I want deterministic, time-reversible equations of motion that leave the canonical density stationary and fix the time averages of both the kinetic energy and its square. I first find the moments to be imposed, then the condition that ties a friction law to its feedback, and then I solve that condition for the friction.

1. Premises and conventions

The system has N unconstrained coordinates qᵢ with conjugate momenta pᵢ and constant masses mᵢ. Here N counts degrees of freedom, not particles. The Hamiltonian is

H = S/2 + U(q),   S = Σᵢ pᵢ²/mᵢ,   (1)

so S is twice the kinetic energy. The forces are Fᵢ = −∂U/∂qᵢ. I take U to be smooth and non-negative, to grow without bound as |q| → ∞, and to give exp(−U/kT) a finite integral. The target temperature T is positive and k is Boltzmann's constant.

A prime means d/dS. I write ⟨A⟩ for an ensemble average and ⟨A⟩ₜ for the long-time average of A along one trajectory.

2. The moments to be imposed

In the canonical density, proportional to exp(−H/kT), the scaled momenta yᵢ = pᵢ/√mᵢ are independent Gaussian variables with zero mean and variance kT. S is the squared length of the vector y. The shell between S and S + dS has a volume proportional to S^(N/2 − 1) dS, so the density of S is

w(S) ∝ S^(N/2 − 1) exp[−S/(2kT)].

For n ≥ 1 the function Sⁿ w(S) vanishes at S = 0 and at infinity. Its derivative therefore integrates to zero, which gives

(N/2 + n − 1)⟨Sⁿ⁻¹⟩ − ⟨Sⁿ⟩/(2kT) = 0.

Starting from ⟨S⁰⟩ = 1, this recursion yields

⟨Sⁿ⟩ = Dₙ (kT)ⁿ,   D₀ = 1,   Dₙ = (N + 2n − 2) Dₙ₋₁.   (2)

The two targets are thus ⟨S⟩ = NkT and ⟨S²⟩ = N(N + 2)(kT)².

3. The condition for a stationary canonical density

I add one variable ξₙ for each moment to be controlled, with a constant mass Qₙ > 0. Each ξₙ multiplies a friction function gₙ(S) and is driven by a feedback function Gₙ(S). I take both functions to be polynomials, still to be determined:

dqᵢ/dt = pᵢ/mᵢ,
dpᵢ/dt = Fᵢ − γpᵢ,   with γ = Σₙ ξₙ gₙ(S),
Qₙ dξₙ/dt = Gₙ(S).   (3)

On the extended space of points (q, p, ξ) I ask for the stationary density

ρ ∝ exp(−E/kT),   E = H + Σₙ Qₙξₙ²/2.   (4)

It is normalisable by the premises on U. It factorises, so integrating out the Gaussian variables ξₙ leaves the canonical density of q and p.

Let v be the velocity field defined by (3), and let κ = ∇·v be its compressibility in the extended space. Conservation of probability is the continuity equation ∂ρ/∂t + ∇·(ρv) = 0. For the density (4),

∇·(ρv) = ρκ + v·∇ρ = ρ[κ − (dE/dt)/kT],

where dE/dt is taken along the flow. Hence ρ is stationary if and only if

dE/dt = kT κ   (5)

at every point. I compute the two sides separately.

In dH/dt the work of the forces cancels against the change of U:

dH/dt = Σᵢ (pᵢ/mᵢ)(Fᵢ − γpᵢ) − Σᵢ Fᵢ pᵢ/mᵢ = −γS.   (6)

Each term Qₙξₙ²/2 changes at the rate ξₙGₙ. Adding these rates to (6),

dE/dt = Σₙ ξₙ (Gₙ − S gₙ).

For the compressibility, dqᵢ/dt does not depend on qᵢ and dξₙ/dt does not depend on ξₙ, so the whole divergence comes from the momentum equations. Because Σᵢ pᵢ ∂S/∂pᵢ = 2S, any function g(S) obeys

Σᵢ ∂(g pᵢ)/∂pᵢ = N g + 2S g′.

It follows that

κ = −Σₙ ξₙ (N gₙ + 2S gₙ′).   (7)

Both sides of (5) are linear in the ξₙ, which are independent coordinates. Their coefficients must therefore agree one by one, Gₙ − S gₙ = −kT(N gₙ + 2S gₙ′), or

Gₙ = (S − NkT) gₙ − 2kT S gₙ′.   (8)

Within the form (3), this is necessary and sufficient for (4) to be stationary. It contains neither the potential nor the masses Qₙ. It also holds separately for each n, so I can combine any finite number of pairs (gₙ, Gₙ) that satisfy it.

4. Solving for the friction

I want Gₙ to measure the departure of Sⁿ from its canonical mean (2). I choose the normalisation

Gₙ = N[Sⁿ/Dₙ − (kT)ⁿ].   (9)

Relation (8) is linear in gₙ, so I first apply it to the single powers

uⱼ = N Sʲ⁻¹/Dⱼ,   j = 1, 2, …

Since 2S uⱼ′ = (2j − 2)uⱼ, the right side of (8) becomes

[S − (N + 2j − 2)kT] uⱼ = N[Sʲ/Dⱼ − kT Sʲ⁻¹/Dⱼ₋₁],

where I used the recursion for Dⱼ. A single power thus compares two neighbouring moments with each other. To compare the nth moment with a constant, I multiply by (kT)ⁿ⁻ʲ and sum over j from 1 to n. The second term for each j cancels the first term for j − 1. What remains is N Sⁿ/Dₙ from the top of the sum and −N(kT)ⁿ from the bottom, which is (9). The friction is therefore

gₙ = N Σⱼ (kT)ⁿ⁻ʲ Sʲ⁻¹/Dⱼ,   j = 1, …, n.   (10)

This polynomial solution is unique. The right side of (8) turns a nonzero polynomial into one of the next higher degree with the same leading coefficient, so the difference of two solutions must vanish.

From here on I keep n = 1 and n = 2. With D₁ = N and D₂ = N(N + 2),

g₁ = 1,   G₁ = S − NkT,
g₂ = kT + S/(N + 2),   G₂ = S²/(N + 2) − N(kT)².

For the second pair, N g₂ + 2S g₂′ = NkT + S. The constant kT in g₂ contributes kT·S to S g₂, and this cancels the term linear in S in −kT(NkT + S), leaving G₂ as written.

Inserting both pairs into (3) gives the generalised Gaussian moment thermostat for two moments:

dqᵢ/dt = pᵢ/mᵢ,
dpᵢ/dt = Fᵢ − ξ₁pᵢ − ξ₂[kT + S/(N + 2)]pᵢ,
Q₁ dξ₁/dt = S − NkT,
Q₂ dξ₂/dt = S²/(N + 2) − N(kT)².   (11)

By construction it leaves the density (4) stationary for any positive Q₁ and Q₂.

5. Reversibility, conserved quantity and existence of the flow

Reversing the signs of t, p, ξ₁ and ξ₂ together leaves S and the products ξₙpᵢ unchanged. Each equation in (11) then goes over into itself, so the dynamics is time-reversible.

By (7) the compressibility is

κ = −Nξ₁ − (NkT + S)ξ₂.   (12)

I define a bookkeeping variable η by dη/dt = −κ; it does not act back on the motion. Equation (5) then says that

C = H + Q₁ξ₁²/2 + Q₂ξ₂²/2 + kTη   (13)

is constant along every trajectory. A volume element carried by the flow changes by the factor exp(∫κ dt) = exp[η(0) − η(t)]. By (13) the weight exp(−E/kT) changes by the inverse factor, so the probability in the element stays constant.

Before taking long-time averages I need solutions that exist for all times, and the friction term is cubic in the momenta. Since S ≥ 0, the feedbacks are bounded below:

G₁ ≥ −NkT,   G₂ ≥ −N(kT)².

On any finite interval 0 ≤ t ≤ t₁ there are consequently positive constants c₁ and c₂ with −ξ₁ ≤ c₁ and −ξ₂ ≤ c₂. Also S ≤ 2E, because U ≥ 0. Equations (5) and (12) now give

dE/dt ≤ kT[Nc₁ + (NkT + 2E)c₂].

The right side is linear in E, so by Grönwall's inequality E stays bounded on the interval. A bound on E confines q, p, ξ₁ and ξ₂ to a compact set, in which the smooth equations (11) can be continued. Solutions therefore exist for all positive times, and by reversibility for all negative times.

6. The time averages

Integrating a feedback equation from 0 to t and dividing by t gives

(1/t) ∫₀ᵗ Gₙ dt′ = Qₙ[ξₙ(t) − ξₙ(0)]/t,   (14)

where t′ is the integration variable. The flow preserves the probability density ρ, and Gₙ is integrable with respect to ρ by (2). Under these conditions Birkhoff's theorem says that the left side has a limit as t → ∞ for almost every initial point.

Poincaré's recurrence theorem applies to the same flow, since its invariant measure is finite. Almost every trajectory returns to a bounded neighbourhood of its starting point at arbitrarily late times. Along that sequence of times the right side of (14) tends to zero, so the limit is zero. Setting ⟨G₁⟩ₜ = ⟨G₂⟩ₜ = 0, I obtain

⟨S⟩ₜ = NkT,   ⟨S²⟩ₜ = N(N + 2)(kT)²   (15)

for almost every initial point. The kinetic energy S/2 then has the canonical mean NkT/2 and the canonical variance N(kT)²/2 along the trajectory. I have not assumed ergodicity.

One consequence is a bound on the excursions. If S never exceeds a value S*, then S² ≤ S*·S at all times, and (15) requires

S* ≥ (N + 2)kT.   (16)

To conclude that ⟨A⟩ₜ = ⟨A⟩ for every integrable A(q, p), I need the further premise that the flow is ergodic with respect to ρ. It does not follow from (11), as a counterexample shows. Take N = 2, equal masses and a potential that depends on the distance from the origin alone. The angular momentum L = q₁p₂ − q₂p₁ obeys dL/dt = −γL and so keeps its sign. The regions L > 0 and L < 0 are then invariant, each with probability 1/2, and the flow is not ergodic although (15) holds.

7. The thermostat masses

In (11), ξ₁ is a rate and ξ₂ is a rate divided by an energy. Since Qₙξₙ² is an energy, Q₁ has the dimension energy × time² and Q₂ has the dimension energy³ × time². To fix the dependence on N, I define a response frequency Ωₙ for each variable as the ratio of its root-mean-square rate of change to its root-mean-square value. In the density (4), ⟨ξₙ²⟩ = kT/Qₙ, so

Ωₙ² = ⟨(dξₙ/dt)²⟩/⟨ξₙ²⟩ = ⟨Gₙ²⟩/(Qₙ kT).   (17)

The moments (2), up to the fourth, give

⟨G₁²⟩ = [N(N + 2) − N²](kT)² = 2N(kT)²,

⟨G₂²⟩ = [N(N + 4)(N + 6)/(N + 2) − N²](kT)⁴ = 8N(N + 3)(kT)⁴/(N + 2).

The last step uses (N + 4)(N + 6) − N(N + 2) = 8(N + 3).

I choose to make both variables respond equally fast, and I define a time τ by Ω₁² = Ω₂² = 2/τ². Solving (17) for the masses,

Q₁ = NkTτ²,   Q₂ = [4(N + 3)/(N + 2)] N(kT)³τ².   (18)

The factor in square brackets falls from 16/3 at N = 1 towards 4 at large N. Thus Q₂ is of order N(kT)³τ², and both masses grow in proportion to N for a large system. This choice sets the time scale of the thermostat; the results (4) and (15) hold for other positive masses too.

8. Illustration: buckling of a model Si(100) dimer

I model the dimer as two atoms, each of mass M = 28.085 amu, on a rigid bond of assumed length d = 2.3 Å. The bond tilts about its fixed midpoint by the buckling angle θ, which I let range over the real line. Then N = 1, and the moment of inertia I = Md²/2 = 74.3 amu Å² plays the part of the mass, so that S = p²/I. For the potential I assume the double well

U(θ) = Δ(x² − 1)²,   x = θ/θ₀,

with an assumed barrier Δ = 0.1 eV and an assumed equilibrium tilt θ₀ = 0.3 rad. It meets the premises of section 1. All the numbers below belong to this model.

At T = 300 K, kT = 25.9 meV and Δ/kT = 3.87. The curvature at either minimum is 8Δ/θ₀², so the angular frequency of small oscillations is

ω₀ = √[8Δ/(Iθ₀²)] = 34.0 ps⁻¹.

I match the thermostat to this motion by setting Ω₁ = Ω₂ = ω₀, that is, τ = √2/ω₀ = 41.6 fs. Equation (18) gives

Q₁ = kTτ² = 44.8 eV fs²,
Q₂ = (16/3)(kT)³τ² = 0.160 eV³ fs².

The root-mean-square values of ξ₁ and of kTξ₂ are 24.0 ps⁻¹ and 10.4 ps⁻¹. The averages enforced by (15) are ⟨S⟩ₜ = kT and ⟨S²⟩ₜ = 3(kT)².

To see what the second feedback adds, I evaluate both feedbacks on an orbit of the unthermostatted dimer that is trapped in the well at positive θ. Its energy is εΔ, with 0 < ε < 1. I substitute x² = 1 + √ε sin φ, where φ runs from −π/2 to π/2 between the turning points. Then

S = 2(εΔ − U) = 2εΔ cos²φ,   dx = √ε cos φ dφ/(2x).

Dividing dx by the speed dx/dt = √[S/(Iθ₀²)] = (ω₀/2)√ε cos φ gives dt = dφ/(ω₀x). I define

Jₙ = ∫ cos²ⁿφ dφ/√(1 + √ε sin φ),

taken from −π/2 to π/2. The period of the orbit is t₀ = 2J₀/ω₀, and its moments are ⟨Sⁿ⟩ₜ = (2εΔ)ⁿ Jₙ/J₀.

Solving ⟨S⟩ₜ = kT numerically, I find a root at ε = 0.266, for which t₀ = 196 fs. On this orbit G₁ averages to zero, although the dimer never reverses its tilt. The second moment, however, is ⟨S²⟩ₜ = 1.53(kT)², below the required 3(kT)². The largest value of S is 2.06kT, below the bound 3kT set by (16).

The two moments reach their targets at different orbit energies, as the plot of ⟨S⟩ₜ/kT and ⟨S²⟩ₜ/[3(kT)²] against ε shows for the trapped, unthermostatted dimer at Δ/kT = 3.87. Where the first curve passes through 1, at ε = 0.266, the second has reached only 0.51. No orbit in the range shown therefore makes both feedbacks average to zero.

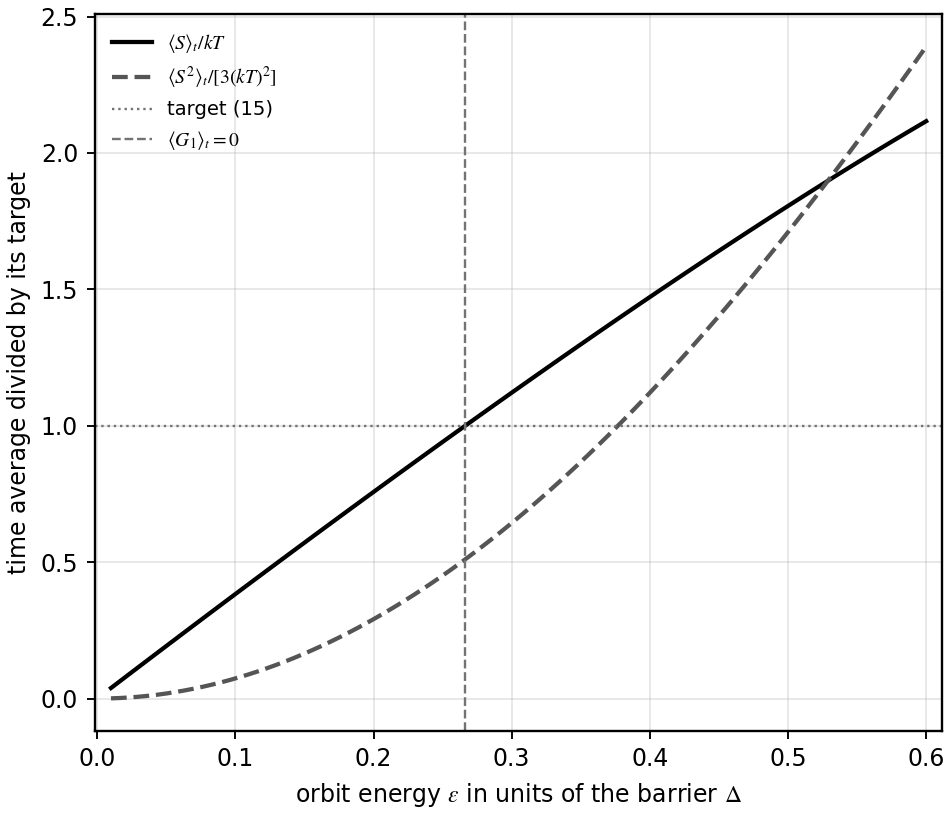

The integral of G₂/Q₂ over one period of this orbit is

t₀[⟨S²⟩ₜ/3 − (kT)²]/Q₂,

which is −0.998 times the root-mean-square value of ξ₂. The second feedback thus drives ξ₂ towards negative values on an orbit that gives the first feedback no net drive. By (6), a negative ξ₂ contributes a positive term to dH/dt and feeds energy into the tilting motion.

Finally I compute how often the tilt changes sign in the stationary ensemble of (11). The rate ν is the flux of ρ through θ = 0, counting every crossing in either direction. Since ρ factorises and dθ/dt = p/I, it is the probability density of θ at zero times the mean speed. The Gaussian momentum distribution gives ⟨|p|⟩/I = √[2kT/(πI)], so

ν = √[2kT/(πI)] exp(−Δ/kT)/(θ₀Z),   Z = ∫ exp[−(Δ/kT)(x² − 1)²] dx,

with the integral over the real line. Quadrature gives Z = 0.966, and hence ν = 105 ns⁻¹, independent of Q₁ and Q₂. Under the further premise of ergodicity, almost every single trajectory of the model dimer changes the sign of its tilt on average once every 9.49 ps.